# Logarithmic learning cost of decreasing-gain self-tuning

**The result.** A process has a constant unknown offset and white noise of variance $s^2$. Its recipe is corrected after every run by

$$x(n+1)=x(n)-\frac{e(n)}{n\,b_0},\qquad n=1,2,\dots$$

Let $r=b/b_0$ be the ratio of the true slope to the slope used in the controller. If $r>1/2$, the expected excess squared deviation accumulated over $N$ runs satisfies

$$S_N\sim s^2\,\frac{r^2}{2r-1}\,\ln N .$$

The coefficient is least at $r=1$. The comments below define the terms, prove the result twice and apply it to the exposure dose of a new resist with $r=$ 1.5.

## Comments on the statement

**1. On "deviation".** Let $x(n)$ be the dose in run $n$ and $y(n)$ the measured linewidth. The model is

$$y(n)=a+b\,x(n)+w(n),\qquad e(n)=y(n)-T,$$

with target $T$, constant $a$ and constant slope $b\neq0$. The noise has $\mathrm E\,w(n)=0$, $\mathrm E\,w(n)^2=s^2>0$ and $\mathrm E\,w(n)w(k)=0$ for $n\ne k$. The controller does not know $a$ and uses $b_0$ in place of $b$. The slope may have either sign, but $r>0$ requires $b_0$ to have the same sign as $b$.

The part of the error that the dose can remove is

$$\delta(n)=a+b\,x(n)-T,\qquad e(n)=\delta(n)+w(n).$$

Multiply the update by $b$ and add $a-T$:

$$\delta(n+1)=\Bigl(1-\frac rn\Bigr)\delta(n)-\frac rn\,w(n).\tag{1}$$

The offset has dropped out of the recursion and survives in the starting value $\delta(1)$, which is taken as a fixed number.

**2. On "excess".** By (1), $\delta(n)$ is a linear combination of $\delta(1)$ and $w(1),\dots,w(n-1)$, so $\mathrm E\,\delta(n)w(n)=0$. Hence $\mathrm E\,e(n)^2=\mathrm E\,\delta(n)^2+s^2$. A controller that knew $a$ and $b$ could set $\delta(n)=0$ in every run and would pay $Ns^2$. The excess over that amount is

$$S_N=\sum_{n=1}^N v(n),\qquad v(n)=\mathrm E\,\delta(n)^2 .$$

It is an expectation, and the result is a statement about this expectation.

**3. On the case $r=1$.** Here (1) reads $n\,\delta(n+1)=(n-1)\,\delta(n)-w(n)$. Summation gives $\delta(n+1)=-\frac1n\sum_{j=1}^n w(j)$, so the remaining deviation is minus the mean of all past noise. Therefore $v(n+1)=s^2/n$ and

$$S_N=\delta(1)^2+s^2H_{N-1},\qquad H_N=\sum_{n=1}^N\frac1n .$$

Since $H_N-\ln N$ is bounded, the logarithm appears with coefficient 1. For other $r$ the past noise is weighted unequally, and the two routes below find the price of that.

## Route 1: charge each noise value with its future cost

**4. On the explicit solution.** Iterating (1) gives

$$\delta(n+1)=P(0,n)\,\delta(1)-\sum_{j=1}^n\frac rj\,P(j,n)\,w(j),\qquad P(j,n)=\prod_{k=j+1}^n\Bigl(1-\frac rk\Bigr),$$

with $P(n,n)=1$. The noise of run $j$ enters the recipe with weight $r/j$, and later corrections multiply it by $P(j,n)$. Because different noise values are uncorrelated, squares add:

$$v(n+1)=P(0,n)^2\,\delta(1)^2+s^2\sum_{j=1}^n\frac{r^2}{j^2}P(j,n)^2.\tag{2}$$

**5. On the step "the product behaves as a power".** Fix an integer $m\ge1$ with $m\ge 2r$. For $n\ge j\ge m$,

$$P(j,n)\Bigl(\frac nj\Bigr)^r=\prod_{k=j+1}^n\Bigl(1-\frac rk\Bigr)\Bigl(1-\frac1k\Bigr)^{-r}.$$

All factors are positive. The logarithm of one factor is $\ln(1-r/k)-r\ln(1-1/k)$. The terms of order $1/k$ cancel, which leaves $O(1/k^2)$. Summed over $k>j$ this is $O(1/j)$, so

$$P(j,n)^2=\Bigl(\frac jn\Bigr)^{2r}\Bigl[1+O\Bigl(\frac1j\Bigr)\Bigr]\tag{3}$$

with a constant that depends on $r$ but not on $n$.

**6. On the cost of one noise value.** The noise of run $j$ affects runs $j+1$ to $N$. In units of $s^2$ its cost is

$$K(j,N)=\frac{r^2}{j^2}\sum_{n=j}^{N-1}P(j,n)^2 .$$

The function $n^{-2r}$ decreases, so its sum from $j$ to $N-1$ lies between $\int_j^N t^{-2r}\,dt$ and that integral plus $j^{-2r}$. The integral is $(j^{1-2r}-N^{1-2r})/(2r-1)$. With (3), for $j\ge m$,

$$K(j,N)=\frac{r^2}{2r-1}\,\frac1j\Bigl[1-\Bigl(\frac jN\Bigr)^{2r-1}\Bigr]+O\Bigl(\frac1{j^2}\Bigr).\tag{4}$$

The condition $r>1/2$ makes the cost of a single noise value finite as $N\to\infty$. That cost falls as $1/j$, and this is the origin of the logarithm.

**7. On the runs near the end.** The bracket in (4) accounts for noise whose future is cut off at run $N$. Its total effect is proportional to

$$N^{1-2r}\sum_{j=m}^{N-1}j^{2r-2}.$$

If $r\ge1$, every term of the sum is at most $N^{2r-2}$, and the expression is at most 1. If $1/2<r<1$, the terms decrease and comparison with $\int_0^N t^{2r-2}\,dt$ bounds the expression by $1/(2r-1)$. The cut-off thus changes $S_N$ by a bounded amount.

**8. On the early runs.** For $j<m\le n$ we have $P(j,n)=P(j,m)P(m,n)$, and $P(m,n)^2=O(n^{-2r})$ is summable. The starting deviation and the finitely many noise values before run $m$ therefore contribute a bounded cost. Summing (4) over $j$ from $m$ to $N-1$ now gives

$$S_N=\frac{r^2s^2}{2r-1}\ln N+O(1).\tag{5}$$

This proves the result. $\blacksquare$

**9. On the cost of a single run.** Equations (2) and (3) also give the limit of $n\,v(n+1)$. The leading part is $r^2s^2\cdot\frac1n\sum_j(j/n)^{2r-2}$, a Riemann sum for $\int_0^1t^{2r-2}dt=1/(2r-1)$. The correction is of order $n^{1-2r}\sum_j j^{2r-3}$, which tends to zero for $r>1/2$, as does the contribution of the early runs. Hence

$$n\,v(n+1)\to\frac{r^2s^2}{2r-1},\qquad S_{2N}-S_N\to\frac{r^2s^2}{2r-1}\ln2 .$$

Each doubling of the number of runs tends to add the same cost.

## Route 2: balance the second moment

**10. On the recursion for the variance.** This route does not solve (1). Square (1), take the expectation and use $\mathrm E\,\delta(n)w(n)=0$:

$$v(n+1)=\Bigl(1-\frac rn\Bigr)^2v(n)+\frac{r^2s^2}{n^2}.\tag{6}$$

**11. On the multiplier that makes the sum telescope.** Multiply (6) by $n$ and subtract $(n-1)\,v(n)$:

$$n\,v(n+1)-(n-1)\,v(n)=-(2r-1)\,v(n)+\frac{r^2v(n)}n+\frac{r^2s^2}n .$$

The left side is a difference of consecutive values of $u(n)=n\,v(n+1)$, with $u(0)=0$. Summation from 1 to $N$ yields the balance

$$(2r-1)\,S_N=r^2s^2H_N+r^2\sum_{n=1}^N\frac{v(n)}n-N\,v(N+1).\tag{7}$$

No approximation has been made. It remains to show that the last two terms are bounded.

**12. On the bound.** For $n\ge2$, (6) becomes

$$u(n)=\frac{(n-r)^2}{n(n-1)}\,u(n-1)+\frac{r^2s^2}n,\qquad \frac{(n-r)^2}{n(n-1)}=1-\frac{(2r-1)n-r^2}{n(n-1)} .$$

Choose an integer $n_0\ge2$ with $n_0\ge 2r^2/(2r-1)$. For $n\ge n_0$ we have $(2r-1)n-r^2\ge(2r-1)n/2$, so the factor of $u(n-1)$ lies between 0 and $1-(2r-1)/[2(n-1)]$. Let $B$ be the larger of $u(n_0-1)$ and $2r^2s^2/(2r-1)$. If $u(n-1)\le B$, then

$$u(n)\le B-\frac{(2r-1)B}{2(n-1)}+\frac{r^2s^2}n\le B-\frac{r^2s^2}{n-1}+\frac{r^2s^2}n\le B .$$

By induction $u(n)\le B$ for all $n\ge n_0-1$. The finitely many earlier values are finite, so $u$ is bounded.

**13. On the conclusion.** Boundedness of $u$ means that $N\,v(N+1)$ is bounded and that $v(n)=O(1/n)$. Then $\sum v(n)/n$ converges. Division of (7) by $2r-1$ gives

$$S_N=\frac{r^2s^2}{2r-1}H_N+O(1),$$

and $H_N=\ln N+O(1)$ completes the second proof. $\blacksquare$

**14. On the condition $r>1/2$.** The balance (7) holds for every $r$. For $0<r\le1/2$ the term $-(2r-1)S_N$ is not negative, so (7) implies $N\,v(N+1)\ge r^2s^2H_N$. Division by $N$ and summation give

$$S_{N+1}\ge r^2s^2\sum_{n=1}^N\frac{H_n}n\ge\frac{r^2s^2}2H_N^2 .$$

The cost then grows at least as the square of the logarithm. The condition in the result cannot be weakened within $r>0$.

## Comments on the coefficient

**15. On the minimum.** Subtract the value at $r=1$:

$$\frac{r^2}{2r-1}-1=\frac{(r-1)^2}{2r-1}\ge0\qquad(r>1/2),$$

with equality at $r=1$ alone. The penalty is quadratic in the slope error near the minimum. It is not symmetric about $r=1$: substitution shows that $r$ and $r/(2r-1)$ have the same coefficient. For $r=3/2$ the partner is $r=3/4$.

The substitution of $r/(2r-1)$ for $r$ is illustrated by a plot of the coefficient $r^2/(2r-1)$, in units of $s^2$, against the slope ratio $r$. The partners $r=3/4$ and $r=3/2$ lie on the same horizontal line at 1.125, on opposite sides of the minimum at $r=1$. The curve rises steeply towards $r=1/2$ and much more slowly on the side of large $r$.

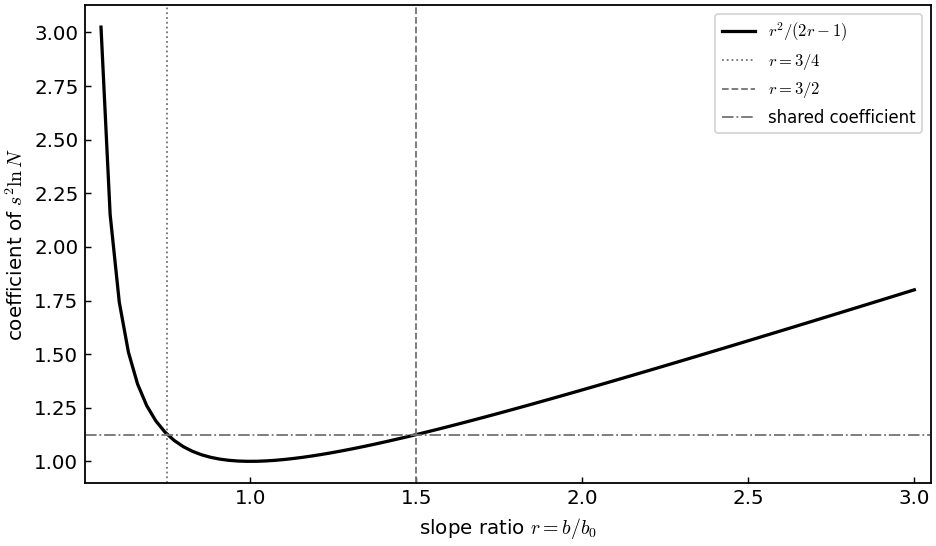

**16. On a case with a closed form.** For $r=2$ and $n\ge2$, the recursion (6) is solved by

$$v(n+1)=\frac{2s^2}3\,\frac{2n-1}{n(n-1)}=\frac{2s^2}3\Bigl(\frac1n+\frac1{n-1}\Bigr).$$

The start is right because $1-r/2=0$ erases $v(2)$ and leaves $v(3)=s^2$. Summation gives a logarithm with coefficient $4s^2/3$, which equals $r^2s^2/(2r-1)$ at $r=2$.

**17. On the starting dose.** The starting deviation does not enter the coefficient, but it has a cost of its own. By (2) this cost is $\delta(1)^2\sum_{n\ge0}P(0,n)^2$ over unlimited runs. Here $P(0,n)=(1-r)_n/n!$, where $(c)_n=c(c+1)\cdots(c+n-1)$. Gauss's theorem for the hypergeometric series at argument 1 applies for $2r-1>0$:

$$\sum_{n=0}^\infty P(0,n)^2=\frac{\Gamma(2r-1)}{\Gamma(r)^2}.$$

The first two terms of the sum are 1 and $(1-r)^2$, so this factor is also least at $r=1$, where it equals 1. At $r=3/2$ it is $4/\pi$.

## The resist dose with $r=3/2$

**18. On the size of the terms.** At $r=3/2$ the coefficient is 1.125. Take a model resist with an assumed linewidth noise $s=$ 1.5 nm and an assumed starting deviation $\delta(1)=$ 6 nm. Recursion (6) then gives the following expected costs over the first 24 runs.

| Slope ratio | $S_N$ (nm²) |
|---|---|
| $r=3/2$ | 58.4 |
| $r=1$ | 44.4 |

The difference has two parts. The starting deviation accounts for 9.83 nm², because the first correction overshoots by half of $\delta(1)$. The noise accounts for 4.21 nm². The logarithmic terms alone would differ by 0.894 nm², which is less than the noise part. The rest of the noise part belongs to the bounded term in (5), so a comparison of coefficients alone understates the noise penalty in this example.

**19. On reading the logarithm from a finite record.** A difference of two sums removes the constant part of (5). In the model, the second half of the 24 runs costs 1.85 nm² at $r=3/2$. The limit in comment 9 is 1.75 nm² per doubling.

## What each route assumes

**20. Shared premises.** Both routes use a linear response with constant $a$ and $b$, a fixed $b_0$ with $r>1/2$, the gain $1/(n\,b_0)$ from run 1 onward, and noise of zero mean and constant variance $s^2$. The starting deviation is a fixed number. Neither route uses a normal distribution, since no moment above the second occurs.

**21. Route 1.** The squares in (2) add because every pair of noise values is uncorrelated. The route also needs the solution of (1) as a sum over past noise, and hence the linearity of the whole sequence of runs. In return it assigns a cost to each noise value and gives the limit of $n\,v(n+1)$.

**22. Route 2.** Recursion (6) needs one condition per run, $\mathrm E\,\delta(n)w(n)=0$, which follows from the pairwise conditions of Route 1. It needs neither the product $P(j,n)$ nor its asymptotic form. If the noise variance is known only to be at most $s^2$ in each run, (6) and (7) hold with $\le$ in place of $=$. The bound of comment 12 still applies, and the route then gives $S_N\le \dfrac{r^2s^2}{2r-1}\ln N+O(1)$.